# Stress around a copper through-silicon via and the keep-out radius

**Student:** The Lamé solution describes an infinitely long cylinder, but my transistors sit on the wafer surface. How can it give me a keep-out radius?

**Lecturer:** It gives the first of two parts. If we cut the infinite body along the surface plane, the Lamé field leaves a normal traction on the end of the via. Removing that traction adds a second field, and the channels feel the sum. These are the premises.

1. The via is a solid circular cylinder of radius $a$, perfectly bonded to the wafer. It starts at the flat, free surface $z=0$ and continues without end into a half-space $z>0$. There is one via, with no liner and no film on the surface.
2. Both solids are linear, elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$, where $0<\nu<1/2$. Strains are small and nothing yields.
3. The body is free of stress at a temperature $T_0$ and is then cooled uniformly by $\Delta T=T_0-T>0$. The expansion coefficients $\alpha_v$ of the via and $\alpha_s$ of the wafer are constant, with $\alpha_v>\alpha_s$.
4. The channel is a point at $z=0$ outside the via. Its current runs along [110] on a (001) surface. Its resistivity responds linearly to stress with cubic symmetry, and its carrier density stays fixed.

Tension is positive. I measure displacements from the state in which the wafer has contracted freely. Relative to that state the unconstrained via would shrink in every direction by the strain

$$\varepsilon_m=(\alpha_v-\alpha_s)\,\Delta T>0 .$$

## The field far below the surface

**Student:** Start deep down, then. Why should the axial strain vanish there? The via wants to shrink along its axis too.

**Lecturer:** It does, but it is bonded. In the infinite body nothing depends on $z$, so the axial strain is one constant for via and wafer together. Far from the via the wafer is free of stress, and its strain in our reference state is zero. That constant is therefore zero: $\varepsilon_z=0$ everywhere.

What remains is a radial displacement $u(r)$, with $\varepsilon_r=u'$ and $\varepsilon_\theta=u/r$. Use the Lamé constants

$$G=\frac{E}{2(1+\nu)},\qquad \lambda=\frac{E\nu}{(1+\nu)(1-2\nu)} .$$

In either region Hooke's law reads

$$\sigma_r=(\lambda+2G)u'+\lambda\frac ur+c,\qquad \sigma_\theta=\lambda u'+(\lambda+2G)\frac ur+c,$$

where $c=(3\lambda+2G)\varepsilon_m$ in the via and $c=0$ in the wafer. Radial equilibrium, $\sigma_r'+(\sigma_r-\sigma_\theta)/r=0$, becomes

$$(\lambda+2G)\left(u''+\frac{u'}{r}-\frac{u}{r^2}\right)=0 .$$

Its solutions are $r$ and $1/r$. The axis excludes $1/r$ inside the via, and decay at infinity excludes $r$ outside. Continuity of $u$ at $r=a$ leaves one unknown $B$:

$$u=-Br\quad(r<a),\qquad u=-\frac{Ba^2}{r}\quad(r>a).$$

**Student:** And the normal stress has to match at the wall.

**Lecturer:** Yes. Outside, $\varepsilon_r=Ba^2/r^2$ and $\varepsilon_\theta=-Ba^2/r^2$. Their sum is zero, so the $\lambda$ terms cancel and

$$\sigma_r=-\sigma_\theta=2GB\,\frac{a^2}{r^2},\qquad \sigma_z=0 .$$

Inside, $\sigma_r=(3\lambda+2G)\varepsilon_m-2(\lambda+G)B$. Equating the two at $r=a$ gives

$$(3\lambda+2G)\,\varepsilon_m=2(\lambda+2G)\,B .$$

Now insert $3\lambda+2G=E/(1-2\nu)$ and $\lambda+2G=E(1-\nu)/[(1+\nu)(1-2\nu)]$:

$$B=\frac{1+\nu}{2(1-\nu)}\,\varepsilon_m .$$

The deep field in the wafer is therefore

$$\sigma_r=-\sigma_\theta=s_0\frac{a^2}{r^2},\qquad s_0=2GB=\frac{E\,\varepsilon_m}{2(1-\nu)} .$$

**Student:** Check the sign for me. A shrinking via should pull on the wafer.

**Lecturer:** It does. With $\varepsilon_m>0$ we have $B>0$, so the wall moves inwards. The radial stress is tensile and the hoop stress compressive.

## What the free surface changes

**Student:** In the wafer you found $\sigma_z=0$. Then the wafer already satisfies the condition at a free surface. Why not stop here?

**Lecturer:** Because the end of the via does not satisfy it. Inside the via,

$$\sigma_z=(3\lambda+2G)\varepsilon_m-2\lambda B
=\frac{E\varepsilon_m}{1-2\nu}\left(1-\frac{\nu}{1-\nu}\right)
=\frac{E\varepsilon_m}{1-\nu}=2s_0 .$$

The Lamé field thus has a normal stress $2s_0$ over the disc $r<a$ of the plane $z=0$, zero normal stress outside the disc, and no shear stress on the plane. A free surface needs zero traction everywhere. We must add the field of a half-space whose surface carries $\sigma_z=-2s_0$ on the disc, which is a uniform pressure $p=2s_0$ pushing into the body.

**Student:** But the half-space contains a via. Which solution handles that?

**Lecturer:** Premise 2 gives both solids the same elastic constants. The misfit is already accounted for in the first field, so the added field sees a homogeneous half-space. Boussinesq's solution applies: a normal point force $P$ pressing into an isotropic elastic half-space moves surface points at distance $r$ by

$$u_r=-\frac{(1-2\nu)P}{4\pi G\,r}.$$

The minus sign means motion towards the force.

**Student:** That is a point force. You have a disc, and I am only a few radii away from it.

**Lecturer:** Look at the vector form. With $\mathbf x$ a position in the surface plane and the force at the origin, the in-plane displacement is proportional to $\mathbf x/|\mathbf x|^2$. This planar field has zero divergence away from its source, and its flux through any circle around the source is $2\pi$. Superpose the forces $p\,dA$ over the disc. By symmetry the sum is radial, so its flux through a circle of radius $r>a$ is $2\pi r\,u_r$. Adding the fluxes of all sources gives

$$2\pi r\,u_r=-\frac{1-2\nu}{4\pi G}\;2\pi\;p\,\pi a^2
\quad\Longrightarrow\quad
u_r=-\frac{(1-2\nu)\,p\,a^2}{4G\,r}.$$

So at any $r>a$ the disc acts on the in-plane surface displacement as its total force placed at the centre would.

**Student:** Now turn it into stress. You can't set $\varepsilon_z=0$ this time.

**Lecturer:** Right, the condition is now $\sigma_z=0$. For that case Hooke's law gives

$$\sigma_r=\frac{E}{1-\nu^2}\,(\varepsilon_r+\nu\varepsilon_\theta).$$

Since $u_r\propto1/r$, again $\varepsilon_\theta=-\varepsilon_r$. The bracket is $(1-\nu)\varepsilon_r$, so $\sigma_r=2G\varepsilon_r$, and likewise $\sigma_\theta=-\sigma_r$. With $p=2s_0$ the added stress is

$$\sigma_r^{\rm add}=(1-2\nu)\frac{p\,a^2}{2r^2}=(1-2\nu)\,s_0\frac{a^2}{r^2}.$$

It has the same sign and the same form as the deep field. The sum at the surface is

$$\boxed{\;\sigma_r=-\sigma_\theta=s_s\frac{a^2}{r^2},\qquad s_s=2(1-\nu)\,s_0=E\,\varepsilon_m\qquad(z=0,\ r>a)\;}$$

**Student:** So the Poisson ratio drops out at the surface?

**Lecturer:** At fixed $E$, yes. And because $2(1-\nu)>1$ for $\nu<1/2$, the in-plane stress outside the via is larger at the surface than at the same $r$ deep down. A keep-out radius computed with $s_0$ would be too small for surface channels.

## From stress to mobility

**Student:** The radial and hoop stresses cancel in the sum. Why does the channel notice anything?

**Lecturer:** Its response is not a function of that sum alone. Label the cubic axes [100], [010], [001] as 1, 2, 3, and use the tensor shear stress $\sigma_{12}$. Cubic linear piezoresistance then reads

$$\frac{\delta\rho_{11}}{\rho}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad
\frac{\delta\rho_{12}}{\rho}=\pi_{44}\,\sigma_{12},$$

with $\delta\rho_{22}$ obtained by exchanging 1 and 2. At the surface $\sigma_{33}=0$.

Let $\theta$ be the angle between the channel direction [110] and the line from the via axis to the channel. That line makes the angle $\theta+\pi/4$ with [100]. Write $s=s_s a^2/r^2$. A stress $+s$ along the line and $-s$ across it has the components

$$\sigma_{11}=-\sigma_{22}=s\cos\left(2\theta+\frac{\pi}{2}\right)=-s\sin2\theta,\qquad
\sigma_{12}=s\sin\left(2\theta+\frac{\pi}{2}\right)=s\cos2\theta .$$

**Student:** And the current runs along [110], not along a cubic axis.

**Lecturer:** So project the resistivity tensor on the unit vector $(1,1,0)/\sqrt2$:

$$\frac{\delta\rho}{\rho}=\frac{\delta\rho_{11}+\delta\rho_{22}}{2\rho}+\frac{\delta\rho_{12}}{\rho}
=\frac{\pi_{11}+\pi_{12}}{2}(\sigma_{11}+\sigma_{22})+\pi_{44}\sigma_{12}
=\pi_{44}\,s\cos2\theta .$$

The cancellation you noticed removes $\pi_{11}$ and $\pi_{12}$, while $\pi_{44}$ survives. At fixed carrier density $\rho\propto1/\mu$, so to first order

$$\frac{\delta\mu}{\mu}=-\pi_{44}\,E\,\varepsilon_m\,\frac{a^2}{r^2}\cos2\theta .$$

**Student:** Then a via ahead of the channel and a via beside it do opposite things?

**Lecturer:** Yes. For $\pi_{44}>0$, the mobility falls at $\theta=0$ and rises by the same amount at $\theta=\pi/2$. At $\theta=\pi/4$ the first-order change is zero.

## The keep-out radius

**Student:** My layout rule needs one number, not an angle-dependent curve.

**Lecturer:** Let $\eta$ be the largest permitted $|\delta\mu/\mu|$. The limit is exceeded where

$$r<a\sqrt{\frac{|\pi_{44}|\,E\,\varepsilon_m\,|\cos2\theta|}{\eta}} .$$

This boundary has four lobes. A circular rule must hold for every $\theta$, so take $|\cos2\theta|=1$:

$$\boxed{\;r_{\rm KOZ}=a\sqrt{\frac{|\pi_{44}|\,E\,(\alpha_v-\alpha_s)\,\Delta T}{\eta}}\;}$$

The radius is measured from the via axis. If the formula gives $r_{\rm KOZ}\le a$, no channel outside the via exceeds the limit.

**Student:** Does the linear law have to hold right up to the via wall?

**Lecturer:** Not for a channel that obeys the rule. For $r\ge r_{\rm KOZ}$ each in-plane principal stress has magnitude at most $\eta/|\pi_{44}|$, so the linear response is needed up to that stress.

## Numbers for a pMOS layout

**Student:** Take my case: a 5 µm copper via, pMOS channels, and 5 percent tolerance.

**Lecturer:** I read the 5 µm as the diameter, so $a$ = 2.50 µm. For copper, the compiled linear expansion is 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL), which premise 3 keeps constant during cooling. The rest belongs to a model wafer with p-type channels, and these values are assumed:

| Assumed parameter | Value |
|---|---|
| wafer expansion $\alpha_s$ | 2.5 ppm/K |
| cooling $\Delta T$ | 200 K |
| common Young's modulus $E$ | 150 GPa |
| common Poisson ratio $\nu$ | 0.25 |
| channel coefficient $\pi_{44}$ | 1.4 GPa⁻¹ |

The misfit strain is $\varepsilon_m$ = 0.00280. The deep stress amplitude is $s_0$ = 280 MPa, and the surface amplitude is $s_s=E\varepsilon_m$ = 420 MPa. The keep-out radius follows:

$r_{\rm KOZ}$ = **8.57 µm** from the via axis, or 6.07 µm from the via wall.

**Student:** And if I had used the deep field?

**Lecturer:** You would have found 7 µm. A channel at that distance with $|\cos2\theta|=1$ sits at the surface, where the amplitude is $s_s$. Its mobility would change by 7.50 percent, which breaks your limit.

The plot below shows $|\delta\mu/\mu|$ against the distance $r$ from the via axis, computed with $s_s$ and with $s_0$, for your via of radius $a$ = 2.50 µm, the assumed values in the table and $|\cos2\theta|=1$. The deep curve reaches the tolerance at 7 µm, where the surface curve is still above it. The surface curve comes down to the tolerance only at 8.57 µm.

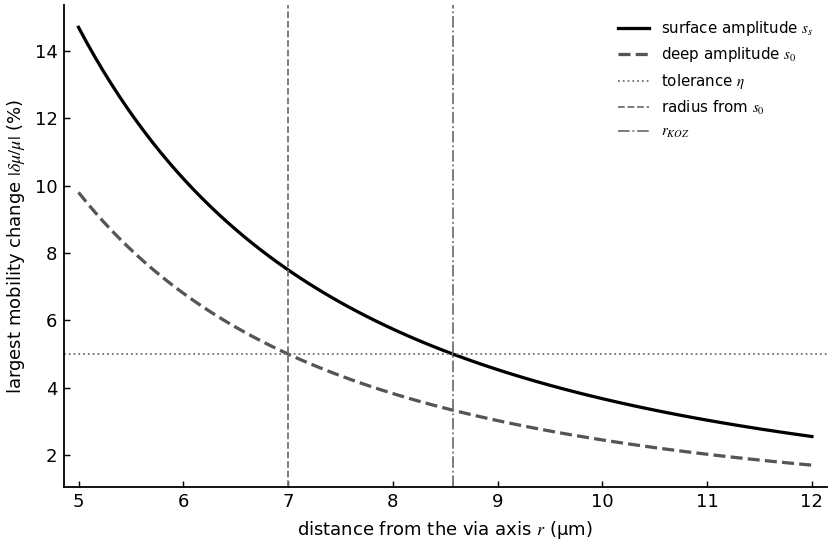

**Student:** So I draw the circle at 8.57 µm.

**Lecturer:** For this model, yes. On that circle the stress amplitude is 35.7 MPa, and the mobility change reaches 5 percent at the four angles where the via lies straight along or straight across the channel direction.